\section*{Eckart streaming of a megasonic beam in a closed tank: solution key}

\textbf{Question (20 marks).} A collimated ultrasonic beam of radius $b$ and intensity $I$ runs along the axis of a long closed cylinder of radius $R>b$ filled with a Newtonian liquid. Derive the steady streaming velocity on the axis,
\begin{equation}
u(0)=\frac{\alpha I b^{2}}{2\mu c}\left[2\ln\frac{R}{b}-1+\frac{b^{2}}{R^{2}}\right],
\end{equation}
and evaluate it for a 2~MHz beam in a model glycol-based residue remover.

\subsection*{Premises and conventions}

The $x$ axis points along the beam and $r$ is the distance from the axis. The liquid has rest density $\rho_0$, sound speed $c$, constant shear viscosity $\mu$ and constant bulk viscosity $\mu_B\ge 0$. The coefficient $\alpha$ describes \emph{amplitude} attenuation: the acoustic velocity decays as $e^{-\alpha x}$ and the intensity as $e^{-2\alpha x}$. Angle brackets denote an average over one acoustic period. The premises are:
\begin{enumerate}
\item Pressure and density perturbations in the sound wave obey $p_1=c^2\rho_1$; heat conduction is left out.
\item The beam is a plane travelling wave for $r<b$ and vanishes for $r>b$. Diffraction is left out, and the far end absorbs the sound, so there is no reflected wave.
\item With $\eta=\tfrac43\mu+\mu_B$, the number $\varepsilon=\omega\eta/(\rho_0c^2)$ is small, and leading order in $\varepsilon$ is kept.
\item The tank length $L$ satisfies $L\gg R$ and $2\alpha L\ll1$. Away from the ends the streaming is steady, laminar and parallel, $\mathbf u=u(r)\,\hat{\mathbf x}$, and $I$ is treated as uniform along the beam once the force has been found.
\item The mean equations are kept to second order in the acoustic amplitude. The liquid does not slip at $r=R$.
\end{enumerate}

\subsection*{(a) Attenuation of the wave [3 marks]}

The linearised equations of mass and momentum for the acoustic velocity $v_1$ are
\begin{equation}
\partial_t\rho_1=-\rho_0\,\partial_xv_1,\qquad
\rho_0\,\partial_tv_1=-c^2\,\partial_x\rho_1+\eta\,\partial_x^2v_1 .
\end{equation}
Differentiating the second in time and inserting the first gives
\begin{equation}
\partial_t^2v_1=c^2\,\partial_x^2v_1+\frac{\eta}{\rho_0}\,\partial_t\partial_x^2v_1 .
\end{equation}
A wave $e^{i(\kappa x-\omega t)}$ therefore requires $\omega^2=\kappa^2c^2(1-i\varepsilon)$. The root that decays in the direction of travel is
\begin{equation}
\kappa=\frac{\omega}{c}(1-i\varepsilon)^{-1/2}
=\frac{\omega}{c}\left(1+\frac{i\varepsilon}{2}+O(\varepsilon^2)\right).
\end{equation}
Its imaginary part is the amplitude attenuation coefficient:
\begin{equation}
\alpha=\frac{\omega^2\eta}{2\rho_0c^3}
=\frac{\omega^2}{2\rho_0c^3}\left(\frac43\mu+\mu_B\right).
\end{equation}

\subsection*{(b) Mean force on the liquid [4 marks]}

The momentum equation in conservation form is
\begin{equation}
\partial_t(\rho\mathbf v)+\nabla\cdot(\rho\mathbf v\mathbf v)
=-\nabla p+\mu\nabla^2\mathbf v+\left(\mu_B+\frac{\mu}{3}\right)\nabla(\nabla\cdot\mathbf v).
\end{equation}
In the periodic state the average of the time derivative is zero. Write $\mathbf v=\mathbf v_1+\mathbf u$ with $\langle\mathbf v_1\rangle=0$, where $\mathbf u$ is of second order. To that order $\langle\rho\mathbf v\mathbf v\rangle=\rho_0\langle\mathbf v_1\mathbf v_1\rangle$. Since $\mathbf u=u(r)\hat{\mathbf x}$ has zero divergence, the last viscous term drops out of the average.

The acoustic velocity is axial, so the radial component reduces to $\partial_r\langle p\rangle=0$: the mean pressure depends on $x$ alone. The axial component is
\begin{equation}
\frac{\mu}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{d\langle p\rangle}{dx}-F(r),
\qquad F(r)=-\partial_x\left(\rho_0\langle v_1^2\rangle\right).
\end{equation}
For $v_1=Ve^{-\alpha x}\cos(\omega x/c-\omega t)$ the average is $\langle v_1^2\rangle=\tfrac12V^2e^{-2\alpha x}$. Linear mass conservation gives $\rho_1=\rho_0v_1/c$ at leading order, hence $p_1=\rho_0cv_1$ and
\begin{equation}
I=\langle p_1v_1\rangle=\rho_0c\,\langle v_1^2\rangle .
\end{equation}
The derivative in $F$ brings down a factor $2\alpha$, so that
\begin{equation}
F(r)=\begin{cases}F=2\alpha I/c, & r<b,\\ 0, & r>b.\end{cases}
\end{equation}

\subsection*{(c) Velocity for a given pressure gradient [5 marks]}

With $I$ uniform along $x$, both $F$ and $u$ are independent of $x$, so $G=d\langle p\rangle/dx$ is a constant. Multiply the axial equation by $r$ and integrate from the axis, where $r\,du/dr=0$:
\begin{equation}
\mu\frac{du}{dr}=\begin{cases}
\dfrac{(G-F)\,r}{2}, & r<b,\\
\dfrac{Gr}{2}-\dfrac{Fb^2}{2r}, & r>b.
\end{cases}
\end{equation}
The two expressions agree at $r=b$, so the shear stress is continuous. Integrating inward from $u(R)=0$ gives, for $b\le r\le R$,
\begin{equation}
u(r)=-\frac{G}{4\mu}(R^2-r^2)+\frac{Fb^2}{2\mu}\ln\frac{R}{r}.
\end{equation}
Continuity of $u$ at $r=b$ then gives, for $0\le r\le b$,
\begin{equation}
u(r)=-\frac{G}{4\mu}(R^2-r^2)+\frac{Fb^2}{2\mu}\ln\frac{R}{b}+\frac{F}{4\mu}(b^2-r^2).
\end{equation}

\subsection*{(d) Closed tank and axial velocity [4 marks]}

No net mass crosses a section of a closed tank. First take this as zero volume flux of $u$; the mass flux carried by the sound wave itself is treated below. Integration by parts with $u(R)=0$ gives
\begin{equation}
Q=2\pi\int_0^Ru\,r\,dr=-\pi\int_0^Rr^2\frac{du}{dr}\,dr .
\end{equation}
Inserting the velocity gradient from part (c),
\begin{equation}
Q=-\frac{\pi GR^4}{8\mu}+\frac{\pi F}{2\mu}\left[\frac{b^4}{4}+\frac{b^2(R^2-b^2)}{2}\right]
=\frac{\pi}{8\mu}\left[Fb^2(2R^2-b^2)-GR^4\right].
\end{equation}
The condition $Q=0$ fixes the pressure gradient:
\begin{equation}
G=F\,\frac{b^2}{R^2}\left(2-\frac{b^2}{R^2}\right).
\end{equation}
Setting $r=0$ in the inner solution,
\begin{equation}
u(0)=\frac{Fb^2}{4\mu}\left[-\left(2-\frac{b^2}{R^2}\right)+2\ln\frac{R}{b}+1\right]
=\frac{Fb^2}{4\mu}\,\Lambda,
\end{equation}
where $\Lambda=2\ln(R/b)-1+b^2/R^2$. With $F=2\alpha I/c$ this becomes
\begin{equation}
\boxed{\,u(0)=\frac{\alpha Ib^2}{2\mu c}\left[2\ln\frac{R}{b}-1+\frac{b^2}{R^2}\right]\,}
\end{equation}

\textbf{Direction of flow.} With $s=b^2/R^2$ the bracket is $\Lambda=s-1-\ln s$. It vanishes at $s=1$ and has the negative slope $1-1/s$ for $0<s<1$, so $\Lambda>0$: the liquid on the axis moves with the sound. At the wall
\begin{equation}
\mu\left.\frac{du}{dr}\right|_{R}=\frac{Fb^2}{2R}\left(1-\frac{b^2}{R^2}\right)>0 .
\end{equation}
Since $u(R)=0$, the velocity just inside the wall is negative, which is the return flow.

\textbf{Mass flux of the sound wave.} The wave carries the mean mass flux density $\langle\rho_1v_1\rangle=\rho_0\langle v_1^2\rangle/c=I/c^2$ over the area $\pi b^2$. Zero total mass flux therefore demands $Q=-\pi b^2I/(\rho_0c^2)$ instead of $Q=0$. The change is met by an added pressure-driven flow, whose axial velocity is $2Q/(\pi R^2)$ by the $G$ terms above. The correction is
\begin{equation}
\delta u(0)=-\frac{2b^2I}{R^2\rho_0c^2},\qquad
\frac{|\delta u(0)|}{u(0)}=\frac{4\mu}{\alpha\rho_0cR^2\Lambda}
=\frac{8\mu}{\eta\,(\omega R/c)^2\Lambda}\le\frac{6}{(\omega R/c)^2\Lambda}.
\end{equation}
The second form uses $\alpha$ from part (a), and the bound uses $\eta\ge\tfrac43\mu$. The boxed result thus holds for $(\omega R/c)^2\Lambda\gg6$.

\subsection*{(e) Numerical illustration [4 marks]}

The given conditions are a frequency of 2~MHz, an intensity of 0.5~W\,cm$^{-2}$, $b=$ 12~mm, $R=$ 20~mm and $L=$ 150~mm. The residue remover is a model liquid with assumed density 1100~kg\,m$^{-3}$, assumed sound speed 1650~m\,s$^{-1}$, assumed shear viscosity 0.01~Pa\,s and assumed bulk viscosity 0.01~Pa\,s.

\begin{enumerate}
\item Attenuation: $\varepsilon=$ 9.79 × 10⁻⁵, and part (a) gives $\alpha=$ 0.373~m$^{-1}$.
\item Force density in the beam: $F=2\alpha I/c=$ 2.26~N\,m$^{-3}$.
\item Geometry: $\Lambda=$ 0.382.
\item Streaming velocity on the axis:
\end{enumerate}
\begin{equation}
u(0)=\frac{Fb^2}{4\mu}\Lambda ,
\end{equation}
which equals \textbf{3.10~mm\,s$^{-1}$}, directed along the beam.

The mass flux of the sound wave changes this by the fraction 3.9 × 10⁻⁴. For the premise of uniform intensity, $2\alpha L=$ 0.112. If the intensity at the far end, $Ie^{-2\alpha L}$, is used in the boxed formula instead of the entry value, the velocity becomes 2.78~mm\,s$^{-1}$. These values belong to the model liquid with its assumed parameters.

Compared with the 12~mm beam, a beam of half the radius gives nearly the same velocity on the axis, but its forward flow reaches well beyond the beam edge, whereas the flow of the wider beam reverses just inside its edge. The plot shows $u(r)$ for $Q=0$ at these two values of $b$, with the intensity 0.5~W\,cm$^{-2}$, the frequency 2~MHz, $R=$ 20~mm and the properties of the model liquid held fixed.

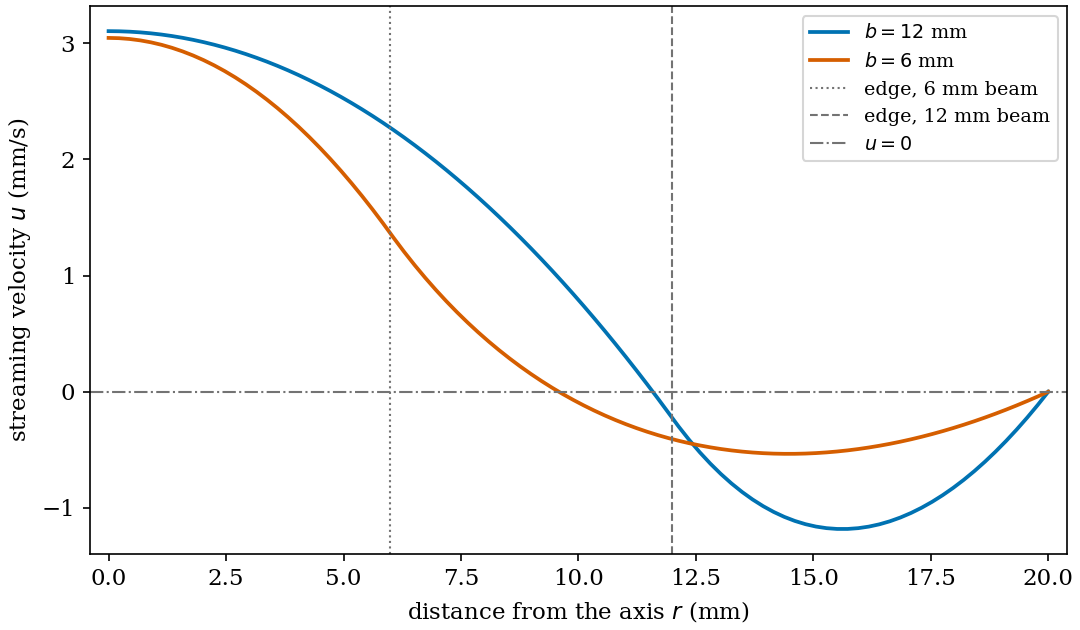

